# Inferring a model LiH density from a dipole-constrained fit

The Lagrange multipliers of a constrained density fit measure how far the unconstrained fit misses the true moments. We derive this relation and then run it backwards to find two parameters of a density. Answer each **Predict** before reading on.

## 1. The model and the readings

All quantities are in atomic units, and electron density counts as positive. The Li nucleus lies at the origin and the H nucleus on the $z$ axis at an assumed distance $R$ = 3.0 bohr. With the unit-charge Gaussian $G_\zeta(\mathbf r)=(\zeta/\pi)^{3/2}e^{-\zeta r^2}$, the model density of the $N=4$ electrons is

$$\rho(\mathbf r)=(N-q)\,G_a(\mathbf r)+q\,G_\beta(\mathbf r-R\hat{\mathbf z}).$$

The lithium exponent is assumed to be $a$ = 3.0. The population $q$ and exponent $\beta$ of the hydrogen cloud are unknown. The electronic first moment is $D=\int z\rho\,d^3r=qR$, and the molecular dipole, nuclei included, is $p=R-D$. Every numerical result below belongs to this model.

The fit is $\tilde\rho=\sum_Pc_P\chi_P$. The three auxiliaries $\chi_P$ are unit-charge Gaussians on the axis at $z_P=0,\ R/2,\ R$, with assumed exponents $\alpha_P$ = 2.0, 0.5, 0.5. Their charges $n_P=1$ and first moments $z_P$ form the vectors $n$ and $z$.

Write $(f|f')=\iint f(\mathbf r)f'(\mathbf r')/|\mathbf r-\mathbf r'|\,d^3r\,d^3r'$, and set $V_{PQ}=(\chi_P|\chi_Q)$ and $g_P=(\chi_P|\rho)$. The fit minimises the residual self-energy, defined here without a factor $1/2$:

$$W(c)=(\rho-\tilde\rho|\rho-\tilde\rho)=(\rho|\rho)-2c\cdot g+c\cdot Vc .$$

The matrix $V$ is positive definite, because the Coulomb kernel has the positive Fourier transform $4\pi/k^2$ and the auxiliaries are linearly independent. The free, unconstrained minimum is therefore $c_0=V^{-1}g$, and completing the square gives

$$W(c)=W(c_0)+(c-c_0)\cdot V(c-c_0).\tag{1}$$

The following readings were made for this exercise and rounded to three decimals.

| Reading | Value |
|---|---|
| Charge of the free fit, $N_0=n\cdot c_0$ | 3.949 |
| First moment of the free fit, $D_0=z\cdot c_0$ | 4.461 |
| Dipole multiplier $\lambda_D$ of the doubly constrained fit, defined in Section 3 | 0.053 |

The problem is to find $q$, $\beta$ and $p$, with error bounds.

## 2. Restoring the charge

**Predict.** The free fit lacks the charge $\delta_N=N-N_0$. Along which direction in coefficient space is it restored at the least cost in $W$?

Make $W-2\lambda(n\cdot c-N)$ stationary. This gives $Vc=g+\lambda n$, and the constraint fixes $\lambda$:

$$c=V^{-1}(g+\lambda n),\qquad \lambda=\frac{N-n\cdot V^{-1}g}{n\cdot V^{-1}n}.$$

Since $W$ is strictly convex and the constraint is linear, this point is the constrained minimum. The correction runs along $w=V^{-1}n$, a direction independent of $\rho$. By (1), $W$ rises by

$$\lambda^2\,n\cdot w=\frac{\delta_N^2}{n\cdot V^{-1}n}.$$

The added charge has its centroid at $\kappa=z\cdot w/n\cdot w$, so the first moment of the fit becomes $D_0+\kappa\delta_N$.

## 3. Restoring the dipole too

**Predict.** What replaces the number $n\cdot V^{-1}n$ when there are several constraints?

It becomes a small matrix. Let $A$ have the columns $n$ and $z$, and let $t=(N,D)$ hold the targets. Each further multipole would add one column and one target. With $\lambda=(\lambda_N,\lambda_D)$, making $W-2\lambda\cdot(A^Tc-t)$ stationary and imposing $A^Tc=t$ gives

$$c=V^{-1}(g+A\lambda),\qquad S\lambda=\delta,\qquad S=A^TV^{-1}A,\tag{2}$$

where $\delta=t-A^Tc_0=(\delta_N,\delta_D)$ and $\delta_D=D-D_0$. The columns of $A$ are independent, so $S$ is positive definite. Inserting $c-c_0=V^{-1}A\lambda$ in (1) gives the rise

$$\Delta W=\lambda\cdot S\lambda=\delta\cdot S^{-1}\delta .$$

Now note that $\kappa=S_{ND}/S_{NN}$. The first row of $S\lambda=\delta$ yields $\lambda_N=\delta_N/S_{NN}-\kappa\lambda_D$, and the second row then reads

$$s\lambda_D=\delta_D-\kappa\delta_N,\qquad s=S_{DD}-\frac{S_{ND}^2}{S_{NN}}>0.\tag{3}$$

Thus $s\lambda_D$ is the first moment still missing after the charge has been restored. Substitution in $\Delta W=\lambda\cdot\delta$ splits the rise into the cost of the charge constraint and the further cost of the dipole constraint:

$$\Delta W=\frac{\delta_N^2}{S_{NN}}+s\lambda_D^2.\tag{4}$$

## 4. From the readings to the dipole

**Predict.** Do you need the shape of $\rho$ to recover $D$? Could a reading of $\Delta W$ take the place of $\lambda_D$?

The shape is not needed, since $S$ is built from the auxiliaries. Rearranging (3) gives

$$D=D_0+\kappa(N-N_0)+s\lambda_D.\tag{5}$$

A reading of $\Delta W$ would fix $\lambda_D^2$ through (4). The sign would be lost, leaving two candidates in (5).

To evaluate $S$, use the Fourier transform $e^{-k^2/4\zeta}$ of $G_\zeta$. Two unit Gaussians with exponents $\zeta$ and $\eta$, a distance $\ell$ apart, have the Coulomb product

$$J(\gamma,\ell)=\frac2\pi\int_0^\infty e^{-k^2/4\gamma}\,\frac{\sin k\ell}{k\ell}\,dk=\frac{\operatorname{erf}(\sqrt\gamma\,\ell)}{\ell},\qquad \gamma=\frac{\zeta\eta}{\zeta+\eta},$$

with $J(\gamma,0)=2\sqrt{\gamma/\pi}$. Building $V$ from these products gives $w$ = (0.3101, 0.4603, 1.2038), $S_{NN}$ = 1.9742, $\kappa$ = 2.1790 and $s$ = 12.888.

Equation (5) then yields $D$ = 5.255, so that $q$ = 1.752 and $p$ = -2.255. The fit with the charge constraint alone would have given the dipole -1.572. The two terms of (4) are 0.0013 and 0.0362 hartree, so the dipole constraint is the costlier one here.

## 5. From the readings to the exponent

**Predict.** With $q$ known, which reading fixes $\beta$, and can two exponents fit it?

Because $V$ is symmetric, $N_0=w\cdot g$. For the model density this is

$$N_0=(N-q)f_{\mathrm{Li}}+q\,f_{\mathrm H}(\beta),\tag{6}$$

$$f_{\mathrm{Li}}=\sum_Pw_P\,J\!\left(\frac{\alpha_Pa}{\alpha_P+a},z_P\right),\qquad f_{\mathrm H}(\beta)=\sum_Pw_P\,J(\gamma_P,R-z_P),$$

where $\gamma_P=\alpha_P\beta/(\alpha_P+\beta)$. From $\partial J/\partial\gamma=e^{-\gamma\ell^2}/\sqrt{\pi\gamma}$ it follows that

$$f_{\mathrm H}'(\beta)=\sum_Pw_P\,\frac{\alpha_P^2}{(\alpha_P+\beta)^2}\,\frac{e^{-\gamma_P(R-z_P)^2}}{\sqrt{\pi\gamma_P}}.$$

All three $w_P$ are positive, so $f_{\mathrm H}$ increases strictly and (6) has at most one root. With $f_{\mathrm{Li}}$ = 1.0387, equation (6) requires $f_{\mathrm H}$ = 0.9213. The root is $\beta$ = 0.3498, where $f_{\mathrm H}'$ = 0.659.

How firmly does the required value of $f_{\mathrm H}$ single out one exponent? The plot shows $f_{\mathrm H}(\beta)$ and its three terms $w_PJ(\gamma_P,R-z_P)$ for $R$ = 3.0 bohr and fixed auxiliaries, with the auxiliary on the H nucleus supplying the largest term. The sum crosses 0.9213 only once, at $\beta$ = 0.3498 on its rising flank, whereas it levels off for a much tighter cloud, whose exponent the charge reading would fix less well.

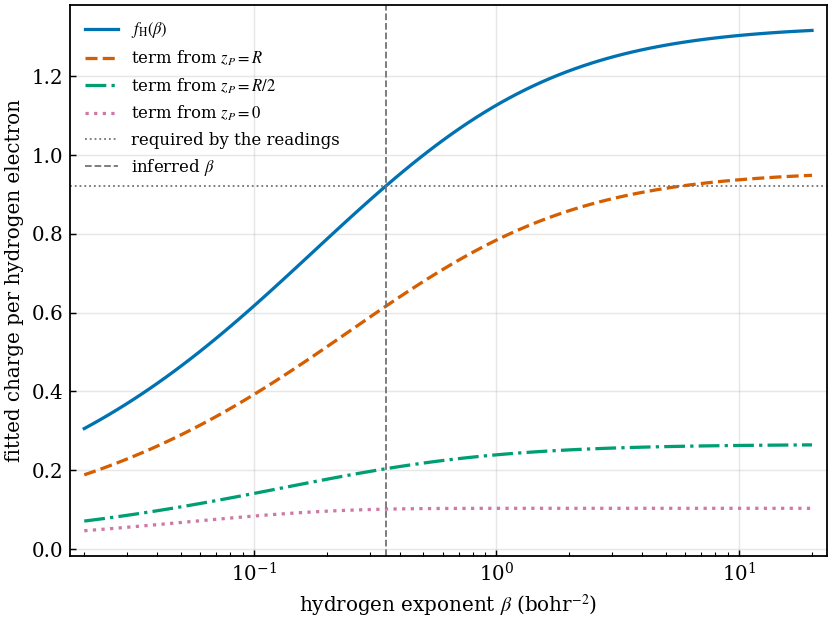

## 6. How the errors carry through

**Predict.** The three readings are rounded equally. Which one limits $q$, and which limits $\beta$?

Call the errors of $N_0$, $D_0$ and $\lambda_D$ respectively $\epsilon_N$, $\epsilon_D$ and $\epsilon_\lambda$. Each is at most $h$ = 0.0005 in magnitude. We take $R$, $a$ and the auxiliaries as free of error. Equation (5) is linear, so

$$\epsilon_q=\frac{-\kappa\,\epsilon_N+\epsilon_D+s\,\epsilon_\lambda}{R},\qquad \epsilon_p=-R\,\epsilon_q.$$

To first order, (6) gives $\epsilon_N=(f_{\mathrm H}-f_{\mathrm{Li}})\epsilon_q+qf_{\mathrm H}'\epsilon_\beta$. The error $\epsilon_N$ thus reaches $\beta$ both directly and through $q$, and the two routes must be combined before taking magnitudes. With $b=(f_{\mathrm{Li}}-f_{\mathrm H})/R$,

$$\epsilon_\beta=\frac{(1-b\kappa)\,\epsilon_N+b\,\epsilon_D+bs\,\epsilon_\lambda}{q\,f_{\mathrm H}'}.$$

The worst-case bound on each parameter is $h$ times the sum of the magnitudes of its coefficients.

| Parameter | Coefficient of $\epsilon_N$ | Coefficient of $\epsilon_D$ | Coefficient of $\epsilon_\lambda$ | Bound |
|---|---|---|---|---|
| $q$ | -0.726 | 0.333 | 4.296 | 0.0027 |
| $\beta$ | 0.792 | 0.034 | 0.437 | 0.0006 |

The multiplier contributes most to the bound on $q$, because its error is multiplied by $s$. The charge reading contributes most to the bound on $\beta$. For the rise in self-energy, differentiating (4) gives the first-order error $-2\delta_N\epsilon_N/S_{NN}+2s\lambda_D\epsilon_\lambda$.

With their worst-case bounds, the inferred values are:

- $q$ = 1.7517 ± 0.0027 electrons
- $\beta$ = 0.3498 ± 0.0006 bohr$^{-2}$
- $p$ = -2.255 ± 0.008 $e\,$bohr
- $\Delta W$ = 0.0375 ± 0.0007 hartree

## 7. Checking the answer

The readings were generated from the assumed values $q$ = 1.75 and $\beta$ = 0.35. That density has $p$ = -2.250, and minimising $W$ directly under both constraints raises it by 0.0371 hartree above the free minimum. All four values lie within the bounds inferred from the rounded readings.